\section*{Harmonic decomposition of the elastic tensor, worked to a textured copper film}

Hooke's law for small strains is $\sigma_{ij}=C_{ijkl}\,e_{kl}$, with stress $\sigma$, symmetric strain $e$ and a sum over every index that occurs twice. The stiffness obeys $C_{ijkl}=C_{jikl}=C_{ijlk}=C_{klij}$, which leaves 21 independent components in three dimensions. The eight problems below sort these components by their behaviour under rotations and then use the sorting to average the stiffness of a polycrystalline film.

\textbf{Conventions.} Axes are Cartesian and right-handed. A pair of equal indices $ii$ is numbered $i$, and a pair of different indices $ij$ is numbered $9-i-j$, so $C_{12}=C_{1122}$ and $C_{44}=C_{2323}$; no factors of 2 are absorbed into the constants. $D_l$ denotes the irreducible representation of the rotation group SO(3) with dimension $2l+1$. $\delta_{ij}$ is the unit matrix and $\epsilon_{ijk}$ the antisymmetric symbol with $\epsilon_{123}=1$. A deviator is a symmetric matrix with zero trace, and a prime marks the deviator of a matrix, $X'_{ij}=X_{ij}-\tfrac13\delta_{ij}X_{kk}$.

\subsection*{Problem 1. Which representations occur?}

Find how the 21 components split under SO(3).

\textbf{Solution.} A symmetric strain consists of its trace and its deviator, so it transforms as $D_0+D_2$. For a rotation by the angle $\theta$ the character of $D_l$ is $\chi_l=1+2\sum_{m=1}^{l}\cos m\theta$, and the strain has
\begin{equation}
\chi_e(\theta)=\chi_0+\chi_2=2+2\cos\theta+2\cos2\theta .
\end{equation}
The stiffness is a symmetric bilinear form on strains, because $C_{ijkl}=C_{klij}$. It therefore transforms as the symmetric square of the strain representation, whose character is
\begin{equation}
\chi_C(\theta)=\tfrac12\left[\chi_e(\theta)^2+\chi_e(2\theta)\right]
=5+6\cos\theta+6\cos2\theta+2\cos3\theta+2\cos4\theta .
\end{equation}
The term $2\cos4\theta$ requires one $D_4$. Subtracting $\chi_4$ leaves $4+4\cos\theta+4\cos2\theta$, which is $2\chi_2+2\chi_0$. Hence
\begin{equation}
C\;\sim\;2D_0+2D_2+D_4,\qquad 21=1+1+5+5+9 .
\label{eq:split}
\end{equation}

\subsection*{Problem 2. The Cauchy and non-Cauchy parts}

Two copies of $D_0$ and two of $D_2$ occur. Separate them by index symmetry.

\textbf{Solution.} Averaging $C$ over all permutations of its indices gives the totally symmetric, or Cauchy, part. The symmetries of $C$ reduce the permutations to three pairings:
\begin{equation}
S_{ijkl}=\tfrac13\left(C_{ijkl}+C_{ikjl}+C_{iljk}\right),\qquad
N_{ijkl}=C_{ijkl}-S_{ijkl}.
\end{equation}
A totally symmetric fourth-rank tensor in three dimensions has as many components as there are monomials of fourth degree in three variables, which is 15. The non-Cauchy part $N$ has the other 6. To see what they are, form the matrix
\begin{equation}
T_{pq}=\epsilon_{pik}\,\epsilon_{qjl}\,C_{ijkl}.
\end{equation}
It is symmetric, and $S$ drops out of it because $\epsilon_{pik}$ is antisymmetric in $i$ and $k$. The identity $\epsilon_{ikp}\epsilon_{pmn}=\delta_{im}\delta_{kn}-\delta_{in}\delta_{km}$, used twice, gives
\begin{equation}
\epsilon_{ikp}\,\epsilon_{jlq}\,T_{pq}=2\left(C_{ijkl}-C_{iljk}\right).
\end{equation}
Adding the same relation with $k$ and $l$ exchanged produces $2(2C_{ijkl}-C_{iljk}-C_{ikjl})=6N_{ijkl}$, so
\begin{equation}
N_{ijkl}=\tfrac16\left(\epsilon_{ikp}\,\epsilon_{jlq}+\epsilon_{ilp}\,\epsilon_{jkq}\right)T_{pq}.
\label{eq:N}
\end{equation}
Thus $N$ and $T$ carry the same information. A symmetric matrix is $D_0+D_2$, and by \eqref{eq:split} the Cauchy part holds what remains:
\begin{equation}
S\sim D_0+D_2+D_4\;(15=1+5+9),\qquad N\sim D_0+D_2\;(6=1+5).
\end{equation}
Typical entries are $T_{33}=2(C_{12}-C_{66})$ and $T_{12}=2(C_{45}-C_{36})$. The condition $T=0$ is therefore the set of six Cauchy relations, such as $C_{12}=C_{66}$.

\subsection*{Problem 3. The two scalars}

Find the isotropic part of an arbitrary stiffness.

\textbf{Solution.} An isotropic tensor with the symmetries of $C$ has the form
\begin{equation}
C^{(0)}_{ijkl}=\lambda\,\delta_{ij}\delta_{kl}+\mu\left(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}\right).
\end{equation}
The full contractions $C_{iijj}$ and $C_{ijij}$ are rotation invariants that depend linearly on $C$. A linear invariant vanishes on any $D_l$ with $l>0$, so the parts with $l=2$ and $l=4$ contribute nothing to them. Inserting $C^{(0)}$ gives
\begin{equation}
C_{iijj}=9\lambda+6\mu,\qquad C_{ijij}=3\lambda+12\mu ,
\end{equation}
and solving the pair yields
\begin{equation}
\lambda=\frac{2C_{iijj}-C_{ijij}}{15},\qquad
\mu=\frac{3C_{ijij}-C_{iijj}}{30}.
\label{eq:lame}
\end{equation}
These two numbers are also the Lam\'e constants of the average of $C$ over all rotations with equal weight, since that average is isotropic and has the same contractions.

The scalars can be assigned to the two parts of Problem 2. The isotropic Cauchy part is $\tfrac13(\lambda+2\mu)$ times
\begin{equation}
E_{ijkl}=\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk},
\end{equation}
and the isotropic non-Cauchy part has $T_{pq}=2(\lambda-\mu)\delta_{pq}$.

\subsection*{Problem 4. The two deviators and the remainder}

Extract both $l=2$ parts, and show that what is left is totally symmetric and traceless.

\textbf{Solution.} Two matrices can be made by a single contraction:
\begin{equation}
V_{ij}=C_{ijkk},\qquad W_{ik}=C_{ijkj}.
\end{equation}
Their traces are the two invariants of Problem 3, and their deviators $V'$ and $W'$ hold the $l=2$ information. With two deviators $a$ and $b$, write the $l=2$ part as
\begin{equation}
C^{(2)}_{ijkl}=\delta_{ij}a_{kl}+\delta_{kl}a_{ij}
+\delta_{ik}b_{jl}+\delta_{jl}b_{ik}+\delta_{il}b_{jk}+\delta_{jk}b_{il}.
\end{equation}
Contracting this form in the two ways gives $V'=3a+4b$ and $W'=2a+5b$. The determinant of the pair is 7, and
\begin{equation}
a=\tfrac{5}{7}\,V'-\tfrac{4}{7}\,W',\qquad b=\tfrac{3}{7}\,W'-\tfrac{2}{7}\,V'.
\label{eq:ab}
\end{equation}
Now let $H=C-C^{(0)}-C^{(2)}$. By construction its matrices $V$ and $W$ both vanish, traces included. Writing $\epsilon_{pik}\epsilon_{qjl}$ as a determinant of $\delta$ symbols turns the definition of $T$ into
\begin{equation}
T_{pq}=\left(V_{kk}-W_{kk}\right)\delta_{pq}-2\left(V_{pq}-W_{pq}\right).
\end{equation}
So $T=0$ for $H$, and by \eqref{eq:N} its non-Cauchy part is zero. $H$ is totally symmetric and every contraction of it vanishes. These are 15 components under 6 trace conditions, hence 9, and $H$ is the $D_4$ part.

\subsection*{Problem 5. A cubic crystal}

Apply the decomposition to a cubic crystal with constants $C_{11}$, $C_{12}$ and $C_{44}$.

\textbf{Solution.} Let $c^1,c^2,c^3$ be unit vectors along the cube axes. The stiffness is
\begin{equation}
C_{ijkl}=C_{12}\,\delta_{ij}\delta_{kl}+C_{44}\left(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}\right)
+A\sum_{a=1}^{3}c^a_ic^a_jc^a_kc^a_l ,
\end{equation}
with
\begin{equation}
A=C_{11}-C_{12}-2C_{44},
\end{equation}
as the components $C_{1111}$, $C_{1122}$ and $C_{2323}$ in the cube axes confirm. Here $V_{ij}=(C_{11}+2C_{12})\delta_{ij}$ and $W_{ij}=(C_{11}+2C_{44})\delta_{ij}$. Both deviators vanish, so there is no $l=2$ part. The traces and \eqref{eq:lame} give
\begin{equation}
\lambda=\frac{C_{11}+4C_{12}-2C_{44}}{5},\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\label{eq:cubiclame}
\end{equation}
Since $\lambda=C_{12}+A/5$ and $\mu=C_{44}+A/5$, the rest is
\begin{equation}
H_{ijkl}=A\left(\sum_a c^a_ic^a_jc^a_kc^a_l-\tfrac15E_{ijkl}\right).
\label{eq:H}
\end{equation}
The bracket is totally symmetric. Its trace over one pair is $\delta_{kl}-\tfrac15(3+1+1)\delta_{kl}=0$. Cubic anisotropy is thus pure $l=4$ with amplitude $A$. The non-Cauchy part is a pure scalar, $T_{pq}=2(C_{12}-C_{44})\delta_{pq}$, and does not depend on the orientation of the crystal.

\subsection*{Problem 6. What a texture can do to the Voigt average}

A film consists of many grains of one crystal. Let $f(g)\,dg$ be the volume fraction of grains with orientation $g$, where $\int dg=1$ and $\int f\,dg=1$. All grains are taken to have the same strain. Which features of $f$ affect the mean stress?

\textbf{Solution.} With equal strain in all grains, the mean stress is the strain times the volume average $\bar C$ of the rotated grain stiffness, the Voigt average. Decompose the grain stiffness into irreducible parts. When the grain is rotated by $g$, the components $h_n$ of a part of order $l$ become $\sum_nD^l_{mn}(g)h_n$, with the rotation matrices $D^l_{mn}$. Their average is
\begin{equation}
\bar h_m=\sum_nF^l_{mn}h_n,\qquad F^l_{mn}=\int f(g)\,D^l_{mn}(g)\,dg .
\end{equation}
Rotation matrices of different $l$ are orthogonal under $dg$. The numbers $F^l_{mn}$ are therefore the texture coefficients of order $l$, and a contribution to $f$ of another order does not change them. By \eqref{eq:split} the stiffness has parts with $l=0,2,4$, so texture coefficients with $l>4$ have no effect on $\bar C$, and neither do those with $l=1$ or $l=3$.

For cubic grains the $l=2$ part is absent, and $F^0=1$ by normalisation. The average is
\begin{equation}
\bar C=C^{(0)}+\bar H ,
\end{equation}
with $\lambda$ and $\mu$ from \eqref{eq:cubiclame} whatever the texture. The whole influence of the texture sits in the nine components of $\bar H$. If the film has three perpendicular two-fold axes, components with an odd number of equal indices vanish. Six components remain under three trace conditions, and the texture enters through three numbers.

\subsection*{Problem 7. A film with a fibre texture}

Let axis 3 be the film normal, and let the grains be distributed uniformly in their rotation about it. Find $\bar C$ for cubic grains.

\textbf{Solution.} A totally symmetric tensor is fixed by its polynomial $H(n)=H_{ijkl}n_in_jn_kn_l$. For a unit vector $n$, \eqref{eq:H} gives $H(n)=A\left[\sum_a(c^a\cdot n)^4-\tfrac35\right]$. In Legendre polynomials,
\begin{equation}
x^4=\tfrac{8}{35}P_4(x)+\tfrac47P_2(x)+\tfrac15 .
\end{equation}
The sum of $P_2(c^a\cdot n)$ over the three axes is zero because $\sum_a(c^a\cdot n)^2=1$. Hence $H(n)=\tfrac{8}{35}A\sum_aP_4(c^a\cdot n)$. By the addition theorem, averaging over rotations about axis 3 replaces $P_4(c^a\cdot n)$ by $P_4(c^a_3)P_4(n_3)$, so that
\begin{equation}
\bar H(n)=A\,p\,P_4(n_3),\qquad
p=\Big\langle\sum_a(c^a_3)^4\Big\rangle-\tfrac35 ,
\label{eq:p}
\end{equation}
where the brackets denote the volume average over grains. The texture enters $\bar C$ only through the number $p$. The $c^a_3$ are the direction cosines of the film normal relative to the cube axes, which gives
\begin{equation}
p_{[111]}=-\tfrac{4}{15},\qquad p_{[100]}=\tfrac25,\qquad p_{\rm random}=0 .
\end{equation}
To read off components, make the polynomial homogeneous with $r^2=n_1^2+n_2^2+n_3^2$:
\begin{equation}
P_4\;\to\;\tfrac18\left(35n_3^4-30n_3^2r^2+3r^4\right).
\end{equation}
The coefficient of $n_1^4$ is $\bar H_{1111}/(Ap)$, and that of $n_1^2n_2^2$ is $6\bar H_{1122}/(Ap)$. The film constants follow as
\begin{equation}
\begin{aligned}
\bar C_{11}&=\lambda+2\mu+\tfrac38Ap, & \bar C_{33}&=\lambda+2\mu+Ap,\\
\bar C_{12}&=\lambda+\tfrac18Ap, & \bar C_{13}&=\lambda-\tfrac12Ap,\\
\bar C_{66}&=\mu+\tfrac18Ap, & \bar C_{44}&=\mu-\tfrac12Ap .
\end{aligned}
\label{eq:film}
\end{equation}
Two checks come from the missing $l=2$ part: $V'=0$ requires $\bar C_{11}+\bar C_{12}=\bar C_{13}+\bar C_{33}$, and $W'=0$ requires $\bar C_{11}+\bar C_{66}=\bar C_{33}+\bar C_{44}$. Both hold in \eqref{eq:film}.

\subsection*{Problem 8. A textured copper sheet as wiring film}

A copper wiring film is modelled as a sheet with a fibre texture. Assumed volume fractions are 0.7 for grains with $[111]$ along the normal and 0.1 for grains with $[100]$ along the normal; the rest is randomly oriented. The grains have bulk stiffness and equal strain. Find the film constants and the stress caused by an equal elastic strain of 0.1 percent in both in-plane directions, with the top surface free.

\textbf{Solution.} The compiled room-temperature constants of copper are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa (listed by D. N. Blaschke). The decomposition of Problem 5 gives $\lambda=$ 100 GPa, $\mu=$ 54.8 GPa and $A=$ −104 GPa.

The texture number is linear in the volume fractions:
\begin{equation}
p=-\tfrac{4}{15}w_{111}+\tfrac25w_{100}.
\end{equation}
Here $p=$ −0.147, and $Ap=$ 15.3 GPa. Equation \eqref{eq:film} then gives the table, in GPa.

\begin{center}
\begin{tabular}{lcc}
Constant & Random film & Textured film \\
\hline
$\bar C_{11}$ & 210.0 & 215.8 \\
$\bar C_{33}$ & 210.0 & 225.3 \\
$\bar C_{12}$ & 100.3 & 102.3 \\
$\bar C_{13}$ & 100.3 & 92.7 \\
$\bar C_{44}$ & 54.8 & 47.2 \\
$\bar C_{66}$ & 54.8 & 56.8 \\
\end{tabular}
\end{center}

For the stress, set $e_{11}=e_{22}=e$ and require $\sigma_{33}=0$. This fixes the normal strain, $e_{33}=-2(\bar C_{13}/\bar C_{33})\,e$, and the in-plane stress is $\sigma_{11}=\sigma_{22}=Me$ with the biaxial modulus
\begin{equation}
M=\bar C_{11}+\bar C_{12}-\frac{2\bar C_{13}^2}{\bar C_{33}} .
\end{equation}
The textured film has $M=$ 242 GPa, and the random film has 214 GPa. The assumed texture raises the modulus by 12.7 percent. At the stated strain the stress in the textured film is 0.242 GPa.

The formula for $p$ has a further consequence. If $w_{111}:w_{100}=3:2$, the two fibres cancel and $p=0$. Such a film has the Voigt stiffness of a random one even when it contains no randomly oriented grains, because the contributions of the two fibres to $\bar H$ cancel. Within this model the Voigt stiffness of a copper film with a fibre texture depends on the texture only through $p$.

How far can a fibre texture shift the biaxial modulus of a copper film? The plot shows $M$ against $p$, from a pure $[111]$ fibre at the left end to a pure $[100]$ fibre at the right end, with the grain constants $C_{11}$, $C_{12}$ and $C_{44}$ of copper held fixed. The modulus falls steadily from 261 GPa to 115 GPa, and the assumed texture lies on the stiffer side of the random film.

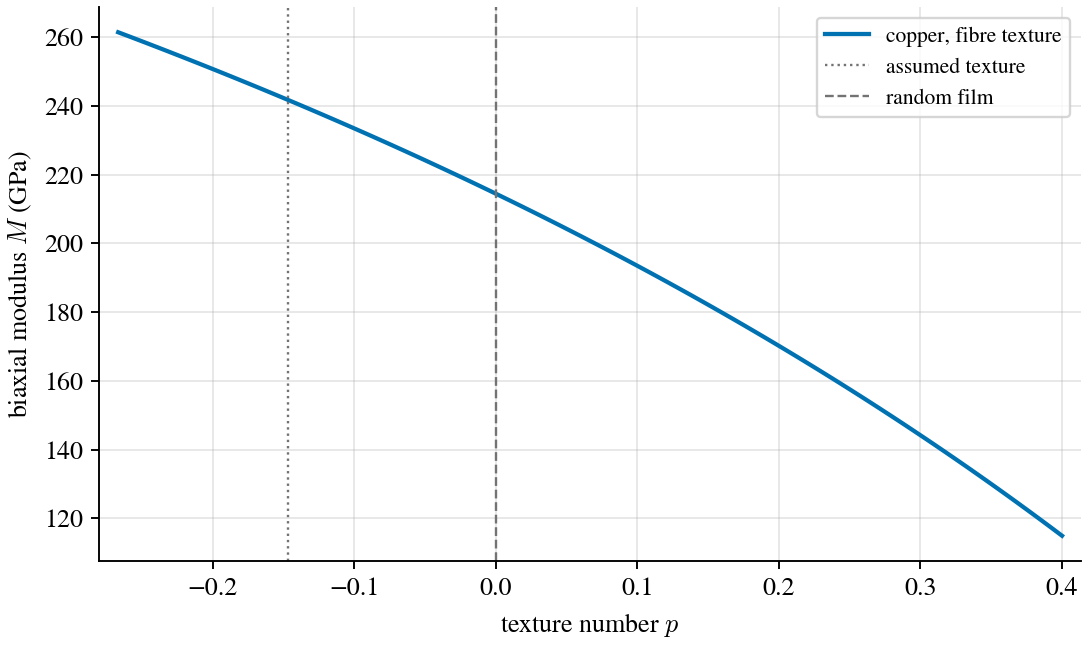

